# Equilibrium gap in electrochemical machining

**Arrangement.** The workpiece is the anode and dissolves. The tool is the cathode and advances into the work. Electrolyte fills the gap between them.

**Symbols and signs.**

- $y$: gap width, measured along the normal of the tool face.
- $f$: feed speed of the tool, measured relative to the undissolved work.
- $U$: applied voltage. $\Delta E$: sum of the voltage drops at the two electrode surfaces. Both are positive, with $U>\Delta E$.
- $J$: magnitude of the current density at the work surface.
- $\kappa$: conductivity of the electrolyte.
- $\eta$: fraction of the current that dissolves metal.
- $M$, $\rho$, $z$: molar mass and density of the metal, and electrons given up per dissolved atom.
- $F$: Faraday constant.

**Premises.** $\kappa$, $\Delta E$, $\eta$ and $z$ are uniform and constant. The tool keeps its shape. The current follows the moving surfaces without delay. In Problems 1 to 5 the two faces are plane and parallel, and the current crosses the gap along their normal.

**Model steel and operating data.** The steel is modelled as a uniform metal with one atomic mass and one dissolution valence.

| Quantity | Value | Status |
|---|---|---|
| atomic mass | 55.85 amu | given |
| density $\rho$ | 7.8 g/cm³ | assumed |
| valence $z$ | 2 | assumed |
| current efficiency $\eta$ | 0.9 | assumed |
| conductivity $\kappa$ | 20 S/m | assumed |
| electrode drops $\Delta E$ | 3 V | assumed |
| voltage $U$ | 15 V | given |
| feed $f$ | 0.03 mm/s | given |

All numerical results below belong to this model.

## Problem 1: rate law of the gap

(a) Derive $dy/dt$ for a tool face that advances along its own normal.
(b) Evaluate the constant in it. Does a gap of 0.5 mm open or close?

**Solution.** (a) The voltage left for the electrolyte is $U-\Delta E$. Ohm's law across a plane gap gives

$$J=\frac{\kappa\,(U-\Delta E)}{y}.$$

In a time $dt$ the charge $\eta J\,dt$ per unit area dissolves metal. By Faraday's law this is $\eta J\,dt/(zF)$ moles per unit area. Multiplication by the molar volume $M/\rho$ gives the depth removed, so the work surface recedes at the speed

$$v=\frac{\eta J M}{zF\rho}=\frac{C}{y},\qquad C=\frac{\eta\,\kappa\,(U-\Delta E)\,M}{zF\rho}.$$

Recession widens the gap and feed narrows it:

$$\boxed{\frac{dy}{dt}=\frac{C}{y}-f}$$

$C$ has the dimension of length squared per time.

(b) The data give $C=$ 0.00801 mm²/s. At a gap of 0.5 mm the work recedes at 0.0160 mm/s. This is less than the feed, so the gap closes.

## Problem 2: equilibrium and its stability

(a) Find the gap that stays constant.
(b) Show that every positive starting gap moves towards it, and find the time constant of small deviations.
(c) Find the current density at equilibrium.

**Solution.** (a) Setting $dy/dt=0$ gives

$$\boxed{y_e=\frac{C}{f}}$$

(b) For $y<y_e$ the term $C/y$ exceeds $f$, and the gap grows. For $y>y_e$ it is less than $f$, and the gap shrinks. Since $y_e$ is the single zero of the rate, every positive starting gap tends to it monotonically.

For a small deviation, put $y=y_e+\delta$ and keep the first order in $\delta$:

$$\frac{d\delta}{dt}=-\frac{C}{y_e^2}\,\delta=-\frac{\delta}{\tau},\qquad \tau=\frac{y_e^2}{C}=\frac{y_e}{f}=\frac{C}{f^2}.$$

The negative sign confirms stability. The time constant is the time in which the tool travels one equilibrium gap.

(c) At equilibrium the work recedes at the speed $f$. Faraday's law then fixes the current density:

$$J_e=\frac{zF\rho f}{\eta M}.$$

Neither $U$ nor $\kappa$ appears. A higher voltage widens the gap in proportion to $U-\Delta E$ and leaves $J_e$ unchanged.

For the model steel:

- $y_e=$ 0.267 mm
- $\tau=$ 8.91 s
- $J_e=$ 89.8 A/cm²

## Problem 3: approach to equilibrium

The gap is $y_0$ at $t=0$.
(a) Integrate the rate law at constant feed.
(b) Solve the result for the gap.
(c) How long does the model take from $y_0=3y_e$ to 1.05 $y_e$?

**Solution.** (a) Scale lengths by $y_e$ and times by $\tau$: $y'=y/y_e$, $y_0'=y_0/y_e$, $t'=ft/y_e$. The rate law becomes

$$\frac{dy'}{dt'}=\frac{1-y'}{y'}.$$

Separate the variables and split the fraction:

$$dt'=\frac{y'\,dy'}{1-y'}=\left(-1+\frac{1}{1-y'}\right)dy'.$$

Integration from $y_0'$ to $y'$ gives

$$\boxed{\frac{ft}{y_e}=y_0'-y'+\ln\frac{y_0'-1}{y'-1}}$$

By Problem 2 the gap stays on its starting side of equilibrium. The argument of the logarithm is therefore positive for $y_0'>1$ and for $0<y_0'<1$. For $y_0'=1$ the gap stays at $y_e$. As $y'\to1$ the logarithm diverges, so equilibrium is approached and not reached in finite time.

(b) Collect the terms in $y'$ and take the exponential:

$$(y'-1)\,e^{\,y'-1}=(y_0'-1)\,e^{\,y_0'-1-t'}.$$

The Lambert function $W$ is defined by $We^W=x$. Since $y'-1>-1$, its principal branch applies:

$$y'=1+W\!\left[(y_0'-1)\,e^{\,y_0'-1-t'}\right].$$

For late times the argument tends to zero, where $W(x)/x\to1$. The deviation then decays as $e^{-t'}$, in agreement with the time constant $\tau$.

Wide and narrow starting gaps approach the same equilibrium from opposite sides, and none of the curves crosses it. The plot shows the scaled gap $y'$ against the scaled time $t'$ at constant feed and voltage, for $y_0'=3$, $2$, $1/2$ and $1/10$. The narrowest gap opens steeply at first, whereas the widest closes much more gradually.

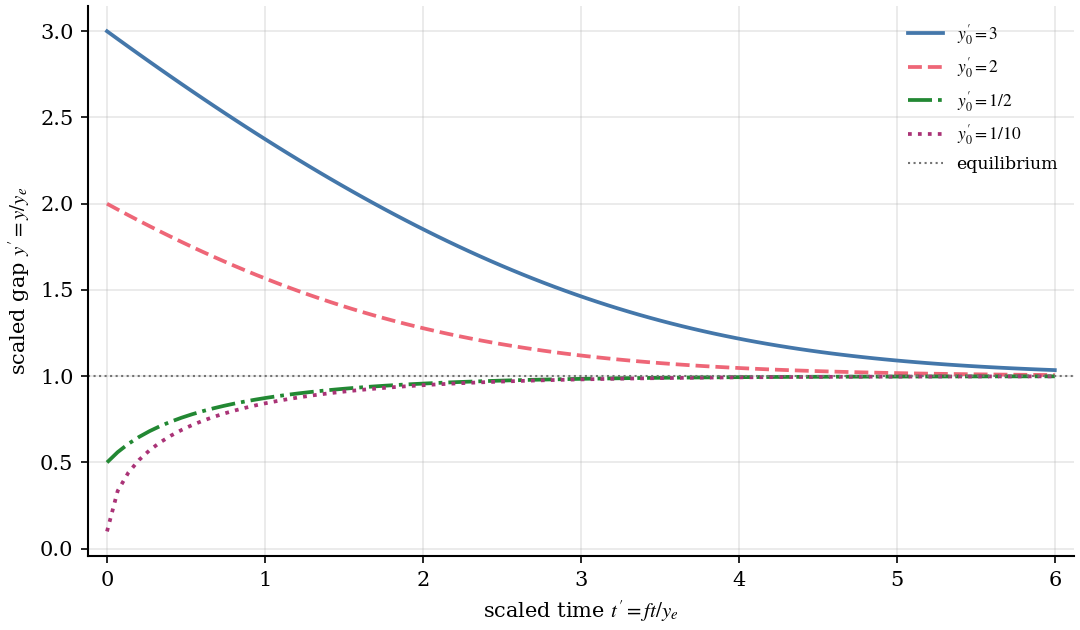

(c) The scaled time is $t'=$ 5.64. This corresponds to 50.2 s, during which the tool travels 1.51 mm.

## Problem 4: tool at rest

The feed is stopped while the voltage stays on.
(a) Find $y(t)$.
(b) Show that the implicit solution of Problem 3 contains this law as $f\to0$.
(c) The model starts from its equilibrium gap. What is the gap after 60 s?

**Solution.** (a) With $f=0$ the rate law reads $y\,dy=C\,dt$, so

$$\boxed{y^2=y_0^2+2Ct}$$

There is no equilibrium. The gap grows without bound, at the falling speed $C/y$.

(b) For $f\to0$ at fixed $y$, $y_0$ and $C$, the equilibrium gap $C/f$ grows beyond both gaps. Hence $y'$ and $y_0'$ tend to zero. Use $\ln(1-u)=-u-u^2/2-\dots$:

$$t'=y_0'-y'+\ln(1-y_0')-\ln(1-y')=\tfrac12\left(y'^2-y_0'^2\right)+\dots$$

The linear terms cancel. Insert $y'=fy/C$ and $t'=f^2t/C$. The factor $f^2$ drops out, and $t=(y^2-y_0^2)/(2C)$ remains.

(c) The gap widens from 0.267 mm to 1.02 mm.

## Problem 5: inclined faces

A plane tool face has its normal at the angle $\theta$ to the feed direction, with $0\le\theta<90^\circ$ (the upper limit is a face parallel to the feed). The work face is parallel to it.
(a) Find the equilibrium gap along the normal.
(b) Find the gap measured along the feed direction, and the time constant.
(c) What happens as the face turns parallel to the feed?

**Solution.** (a) A shift of a plane within itself changes no distance to a parallel plane. The feed therefore acts through its normal component $f\cos\theta$. Dissolution still acts along the normal, at the speed $C/y_n$:

$$\frac{dy_n}{dt}=\frac{C}{y_n}-f\cos\theta .$$

This is the rate law of Problem 1 with $f$ replaced by $f\cos\theta$. Hence

$$\boxed{y_n=\frac{C}{f\cos\theta}=\frac{y_e}{\cos\theta}}$$

(b) A line along the feed direction crosses the gap obliquely, over the length $y_n/\cos\theta=y_e/\cos^2\theta$. The time constant follows from Problem 2 by the same replacement:

$$\tau_\theta=\frac{C}{f^2\cos^2\theta}=\frac{\tau}{\cos^2\theta}.$$

At $\theta=$ 60° the model has a normal gap of 0.534 mm and a time constant of 35.6 s.

(c) As $\cos\theta\to0$, both the gap and the time constant diverge. A face parallel to the feed has no equilibrium gap. Its normal feed is zero, so it obeys the law of Problem 4.

## Problem 6: side wall behind the leading edge

A tool with bare, conducting sides drills along its axis at constant feed. Let $x$ be the distance behind its leading edge. The side gap at $x=0$ is $y_0$, the same at every depth. The current crosses the side gap perpendicular to the axis.
(a) Find the side gap $y_s(x)$ for a flat tool side.
(b) Find the corresponding law for a round tool of radius $a$ in a coaxial hole of radius $r(x)$.
(c) Which of the two gaps is larger for equal $y_0$?

**Solution.** (a) Follow a wall element at fixed depth in the work. The leading edge passes it at $t=0$, and at time $t$ the element lies at $x=ft$. The tool side slides along itself, so the element sees a tool at rest. Problem 4 with $t=x/f$ gives

$$\boxed{y_s^2=y_0^2+\frac{2Cx}{f}=y_0^2+2y_ex}$$

Time has dropped out: the profile travels with the tool. The wall flares with the slope $dy_s/dx=y_e/y_s$, which falls with distance.

If $y_0=y_e$, then $y_s/\sqrt{2y_ex}\to1$ for $x/y_e\to\infty$. At such distances the side gap scales as $f^{-1/2}$, while the front gap scales as $f^{-1}$.

(b) Between coaxial cylinders the potential varies as the logarithm of the radius. The current density at the wall is

$$J=\frac{\kappa\,(U-\Delta E)}{r\ln(r/a)},$$

so $y$ in the recession speed is replaced by $r\ln(r/a)$. With $dx=f\,dt$,

$$r\ln\frac{r}{a}\,dr=y_e\,dx .$$

Let $g=r/a$ and $g_0=1+y_0/a$. Integration gives

$$\boxed{G(g)-G(g_0)=\frac{y_ex}{a^2},\qquad G(g)=\frac{g^2}{2}\ln g-\frac{g^2}{4}}$$

The side gap is $y_s=a(g-1)$.

(c) Put $s=y_s/a$. Then $r\ln(r/a)=a(1+s)\ln(1+s)$. The function $(1+s)\ln(1+s)$ starts at zero with the slope 1, and its slope $1+\ln(1+s)$ exceeds 1 for $s>0$. It is therefore larger than $s$. At equal gap the round wall recedes more slowly, so the round tool has the smaller side gap at every $x>0$.

## Problem 7: drilling the model steel with an uninsulated tool

A round tool of radius $a=$ 5 mm drills the model steel with the data above. Its side is bare over the whole engaged length $L=$ 10 mm. The side gap at the leading edge is assumed to equal the front gap, $y_0=y_e$.
(a) Tabulate the side gap.
(b) Find the hole diameter at both ends of the engaged length.
(c) What share of the current goes into widening the hole?
(d) The side gap must not exceed 0.5 mm. What bare length is allowed if the rest of the side is insulated?

**Solution.** (a) The flat formula gives $y_s=\sqrt{y_e^2+2y_ex}$. For the round tool, the equation for $G$ is solved numerically for $g$.

| $x$ (mm) | flat side, $y_s$ (mm) | round tool, $y_s$ (mm) |
|---|---|---|
| 0 | 0.267 | 0.267 |
| 1 | 0.778 | 0.761 |
| 3 | 1.29 | 1.25 |
| 10 | 2.33 | 2.19 |

At $x=L$ the side gap of the round tool is 8.19 times the front gap. The front has settled at its equilibrium, while the side continues to widen.

(b) The diameter is $2r=2ag$. It is 10.5 mm at the leading edge and 14.4 mm at the distance $L$ behind it. The hole is wider towards its entrance.

(c) The side current per unit length is $2\pi r J=2\pi\kappa(U-\Delta E)/\ln(r/a)$. Replace $dx$ by $r\ln(r/a)\,dr/y_e$ and integrate from $r_0=r(0)$ to $r_L=r(L)$:

$$I_{\text{side}}=\frac{\kappa(U-\Delta E)}{y_e}\,\pi\,(r_L^2-r_0^2)=J_e\,\pi\,(r_L^2-r_0^2).$$

The front opens a hole of radius $r_0$ at the speed $f$. By Faraday's law this takes $I_{\text{front}}=J_e\pi r_0^2$. The side share is therefore

$$\frac{I_{\text{side}}}{I_{\text{side}}+I_{\text{front}}}=1-\frac{r_0^2}{r_L^2}.$$

The front takes 78.3 A and the side 67.5 A. The share spent on widening is 46.3 %.

(d) Insulation is taken to stop all current to the wall beside it. The wall then keeps the gap reached at the end of the bare length $b$. With $g_m=1+y_{\max}/a$, where $y_{\max}$ is the permitted side gap,

$$b=\frac{a^2}{y_e}\left[G(g_m)-G(g_0)\right].$$

The result is $b=$ 0.347 mm. The side share of the current falls to 8.29 %. Under these premises, insulation behind a short bare edge gives the hole a parallel wall.